# Steady-state dishing on a Winkler pad

A copper array is polished on a soft poromeric pad. Copper fills a fraction $D$ of the area, with $0<D<1$, and dielectric fills the rest. Dishing $d$ is the depth of the copper surface below the dielectric surface, so a negative $d$ means protruding copper. The goal is the value $d_{ss}$ at which dishing stops changing:

$$d_{ss}=\frac{P}{k}\,\frac{S-1}{D+(1-D)S}.$$

Here $P$ is the applied pressure averaged over the whole array, $k$ is the pad stiffness in pressure per length, and $S$ is the ratio of the copper removal rate to the dielectric removal rate at equal local pressure.

You will reach this formula twice. At each **Predict** prompt, write down your answer before reading on.

## The model

**Heights.** The wafer is rigid. Copper and dielectric have flat surfaces at heights $h_m$ and $h_d$, measured from the wafer towards the pad. Thus $d=h_d-h_m$.

**Pad.** A Winkler pad is a bed of independent springs. If its undeformed face lies at height $z$, the compression over region $i$ is $u_i=h_i-z$, and the local pressure is

$$p_i=k\,u_i\quad (u_i\ge 0),$$

with $p_i=0$ where the pad does not touch.

**Load.** The area-weighted pressures add up to the applied pressure:

$$D\,p_m+(1-D)\,p_d=P,\qquad P>0.$$

**Removal.** Preston's law at a fixed sliding speed gives the recession rate of each surface as $K_i\,p_i$. The speed is absorbed into the positive constants $K_m$ and $K_d$, and $S=K_m/K_d$.

**Predict.** Both regions touch the pad. Which one carries the higher pressure when the copper is dished, and by how much?

Subtract the two spring laws. The height $z$ cancels:

$$p_d-p_m=k(h_d-h_m)=k\,d.$$

The dielectric carries the higher pressure when $d>0$.

## Route 1: a profile that moves without changing shape

This route looks for a profile that recedes as a whole. Its unknown is the common recession rate $v$.

**Predict.** Could the pad lose contact with the copper in such a state?

Since $P>0$, at least one region carries pressure and recedes. The other must recede at the same rate, so it carries pressure too. Both regions are therefore in contact, and $v>0$.

**Step 1. Find the compression each material needs.** Setting $K_i\,k\,u_i=v$ gives

$$u_m=\frac{v}{kK_m},\qquad u_d=\frac{v}{kK_d}.$$

The material with the smaller removal constant needs the larger compression.

**Step 2. Fix the common rate from the load.** Insert $p_i=v/K_i$ into the load balance:

$$v\left(\frac{D}{K_m}+\frac{1-D}{K_d}\right)=P
\quad\Longrightarrow\quad
v=\frac{P}{D/K_m+(1-D)/K_d}.$$

**Predict.** You now know both compressions. What combination of them is the dishing?

**Step 3. Subtract the compressions.** Because $d=u_d-u_m$,

$$d_{ss}=\frac{v}{k}\left(\frac1{K_d}-\frac1{K_m}\right)
=\frac{P}{k}\,\frac{1/K_d-1/K_m}{D/K_m+(1-D)/K_d}.$$

Multiply numerator and denominator by $K_m$:

$$\boxed{d_{ss}=\frac{P}{k}\,\frac{S-1}{D+(1-D)S}}$$

The individual constants have dropped out, leaving their ratio $S$. The common rate $v$ still depends on their size.

## Route 2: follow the dishing in time

This route does not postulate a common recession rate. It starts from a given dishing $d(0)=d_0$, with the pad touching both materials, and integrates forward.

**Step 1. Express the pressures through the dishing.** Combine $p_d=p_m+kd$ with the load balance:

$$p_m=P-(1-D)kd,\qquad p_d=P+Dkd.$$

Contact on both regions therefore means

$$-\frac{P}{Dk}<d<\frac{P}{(1-D)k}.$$

**Predict.** Copper recession deepens the dish and dielectric recession makes it shallower. What is the equation for $\dot d$?

**Step 2. Write the rate equation.** Since $\dot h_i=-K_ip_i$,

$$\dot d=\dot h_d-\dot h_m=K_mp_m-K_dp_d.$$

Substituting the pressures gives a linear equation:

$$\dot d=A-Bd,$$

$$A=(K_m-K_d)P,\qquad B=k\left[(1-D)K_m+DK_d\right].$$

Every factor in $B$ is positive, so $B>0$.

**Predict.** What does the sign of $B$ say about a small departure from the resting value?

**Step 3. Integrate.** Define $y=d-A/B$. Then $\dot y=-By$, so $y$ decays exponentially:

$$d(t)=\frac AB+\left(d_0-\frac AB\right)e^{-t/\tau},\qquad
\tau=\frac1B=\frac{1}{k\left[(1-D)K_m+DK_d\right]}.$$

**Step 4. Take the long-time limit.** The exponential vanishes as $t\to\infty$. Dividing the numerator and denominator of $A/B$ by $K_d$ gives

$$\boxed{d_{ss}=\frac AB=\frac{P}{k}\,\frac{S-1}{D+(1-D)S}}$$

**Step 5. Check that contact lasts.** At $d=d_{ss}$ the pressure formulas give

$$p_m=\frac{P}{D+(1-D)S},\qquad p_d=\frac{SP}{D+(1-D)S}.$$

Both are positive, so $d_{ss}$ lies inside the contact interval. The solution stays between $d_0$ and $d_{ss}$, hence it stays inside the interval as well. The pressure formulas used in Step 1 hold throughout the motion.

## Read the result

**Predict.** What happens to $d_{ss}$ when copper is removed ever faster than dielectric, at fixed $P$, $k$ and $D<1$?

Divide numerator and denominator by $S$ and let $S\to\infty$:

$$d_{ss}\longrightarrow d_\infty=\frac{P}{k(1-D)}.$$

The dishing stays finite. In this limit $p_m\to0$, and the dielectric carries the whole load at pressure $P/(1-D)$. The spring law turns that pressure into the depth $d_\infty$.

For finite $S$, the relative distance from this limit is

$$1-\frac{d_{ss}}{d_\infty}=\frac{1}{D+(1-D)S}=\frac{p_m}{P}.$$

The shortfall equals the copper pressure as a fraction of the applied pressure.

Two further checks follow from the formula:

- At $S=1$ the materials recede equally under equal pressure, and $d_{ss}=0$.
- For $S<1$ the sign reverses, and the copper protrudes.

**Predict.** At fixed $P$, $k$ and $S\ne1$, does $d_{ss}$ rise or fall with the copper fraction?

Differentiate:

$$\frac{\partial d_{ss}}{\partial D}=\frac Pk\,\frac{(S-1)^2}{\left[D+(1-D)S\right]^2}>0.$$

It rises. For $S>1$, this means deeper dishing in a denser array.

All three curves pass through zero at $S=1$, whatever the copper fraction. They show the steady dishing in units of $P/k$ against the removal ratio $S$, with $D$ fixed at 0.2, 0.5 and 0.8. At large $S$ each curve levels off towards its own limit $1/(1-D)$, which is highest for the densest array.

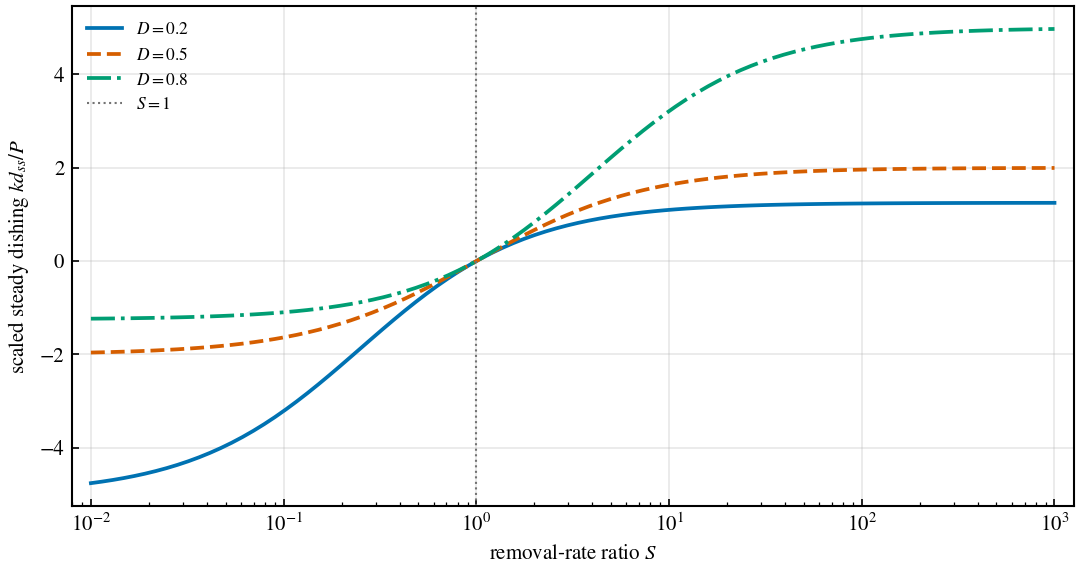

## Work through a model array

Take $S=100$, $D=0.5$ and $P=15$ kPa. The pad stiffness is an assumed $k=0.2$ kPa/nm, and the copper removal constant is an assumed $K_m=0.6$ nm/(s kPa). The results belong to this model array and pad.

**Predict.** Is the dishing closer to zero or to its large-$S$ limit?

The formula gives $d_{ss}=147$ nm, against a limit of $d_\infty=150$ nm. It is closer to the limit, with a relative shortfall of 0.0198.

The steady pressures are $p_m=0.297$ kPa on copper and $p_d=29.7$ kPa on dielectric. Both surfaces recede at $v=0.178$ nm/s. Steady dishing therefore does not mean that removal has stopped: the dielectric continues to erode and the copper continues to thin.

Now keep $P$, $k$ and $S$ fixed and change the copper fraction:

| Copper fraction $D$ | $d_{ss}$ (nm) | $d_\infty$ (nm) |
|---:|---:|---:|
| 0.2 | 92.6 | 93.8 |
| 0.5 | 147 | 150 |
| 0.8 | 357 | 375 |

**Predict.** Starting from a planar surface with $D=0.5$, how much of the final dishing is still missing after 60 s?

The relaxation time is $\tau=16.5$ s. The missing fraction is $e^{-t/\tau}=0.0264$, and the dishing has reached 143 nm.

The dielectric loss over the same interval follows by integrating $K_dp_d$ with $d_0=0$:

$$E(t)=K_d\left\{Pt+Dk\,d_{ss}\left[t-\tau\left(1-e^{-t/\tau}\right)\right]\right\}.$$

This gives $E=9.28$ nm. If the copper initially fills a trench 500 nm deep, its remaining thickness is the initial depth minus both erosion and dishing, or 348 nm. Copper still covers the trench floor, as the two-material model requires.

**Predict.** If you halve $P$, what happens to $d_{ss}$ and to $\tau$?

The dishing halves because $d_{ss}\propto P$. The relaxation time is unchanged because $P$ does not appear in $\tau$.

## What each route assumes

**Both routes** assume:

- a rigid wafer and a flat surface on each material;
- a linear Winkler pad with one stiffness $k$ for both regions;
- a fixed average pressure $P$;
- Preston removal with constant, positive $K_m$ and $K_d$;
- a fixed copper fraction $D$, with both materials still present.

**Route 1** adds the premise that the profile recedes without changing shape. It needs no initial dishing, and it derives contact from the common recession rate. It does not show that another initial profile approaches this state.

**Route 2** replaces that premise with an initial dishing inside the contact interval. It derives the approach to the steady state and supplies the relaxation time. Its long-time limit also requires enough trench depth for copper to remain during the approach.

The first route obtains $d_{ss}$ from two compressions at a common rate. The second obtains it as the limit of an initial-value problem.